I'm following one electron out of a metal into an n-type semiconductor, in a model whose band gap, mass and static screening are close to silicon's. It heads straight for the contact with 0.51 eV, counted from the metal's Fermi level. To get in without tunnelling, it must clear the highest point of the conduction band edge.

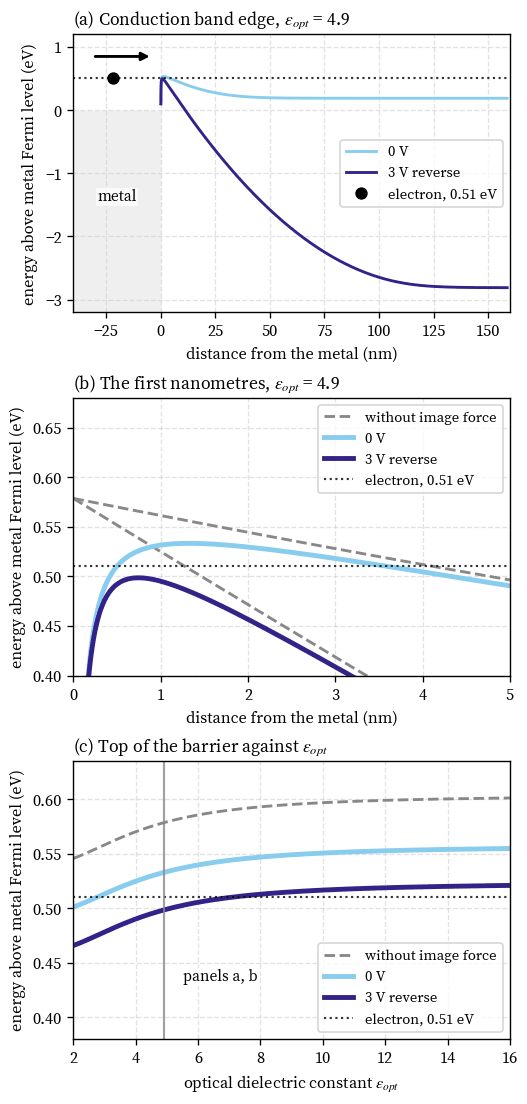

In (a) the reverse voltage drags the far end of the band edge down by 3 eV. Yet at the contact, where my electron has to cross, the two curves almost coincide. I need (b) to see what happens to it.

There I go along the dotted line from the left. With no voltage, the light-blue curve rises above the line, so the electron turns back. At 3 V reverse, the dark curve stays below it all the way, and the electron gets through. The two summits differ by only about 0.035 eV, roughly 1% of what the far end moved. So how does the voltage reach the summit at all, and why so weakly?

The dashed lines give me an idea. They start from the same point, 0.579 eV, so the voltage changes only their slope. What rounds them off is the image force: an electron just outside the metal attracts opposite charge to the metal's surface and is pulled back towards it. That adds an energy $-a/x$, where $x$ is the distance from the metal and $a$ is a constant set by the semiconductor's screening.

Suppose the dashed line falls with a steady slope $F$. At the summit the two pulls balance:

$$\frac{a}{x^2}=F \quad\Rightarrow\quad \frac{a}{x}=Fx$$

So at the summit the image energy equals the drop of the dashed line. The summit should lie below the starting point by $2Fx$, with the dashed line passing exactly halfway between the two heights.

Quick sum for 3 V. The steep dashed line leaves the bottom of the panel (0.40 eV) at about 3.35 nm:

$$F \approx \frac{0.579-0.400}{3.35} \approx 0.053\ \text{eV/nm}$$

The dark summit sits near 0.75 nm, so $2Fx \approx 0.080$ eV. Predicted height: $0.579-0.080=0.499$ eV. That is where the curve peaks.

Now 0 V, without using its summit. The shallow dashed line drops about 0.083 eV in 5 nm, so its slope is 0.017 eV/nm, about 3.2 times smaller. The balance gives $x=\sqrt{a/F}$, so the lowering is $2\sqrt{aF}$: it follows the square root of the slope. I expect $0.080/\sqrt{3.2}\approx 0.045$ eV, hence a summit at 0.534 eV. I check it against the light-blue curve, then put a ruler upright through its peak: the halfway rule holds there too.

So the voltage acts on the summit only through the slope next to the metal, and then only through a square root. It also moves the summit closer to the metal. My electron gets in because its energy happens to lie in the narrow strip between the two summits.

How special is that? Panel (c) varies the optical dielectric constant $\epsilon_{opt}$, which describes how strongly the semiconductor's electrons respond to fast fields. In this model a larger value makes states at the interface hold the barrier closer to a fixed, higher level. The image-force screening is kept unchanged, so all three curves climb nearly in step.

For my electron the voltage is a switch only while the dotted line runs between the two solid curves. The upper end of that range is just above $\epsilon_{opt}=7$; the lower end is where the light-blue curve crosses the line. Below the range it gets in even without a voltage. Above it, 3 V isn't enough.

Panels (a) and (b) use 4.9, inside the range. Real silicon has about 12. Moving to that value in (c), I find both summits above the dotted line: there, my electron would be turned back either way.

Timing: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
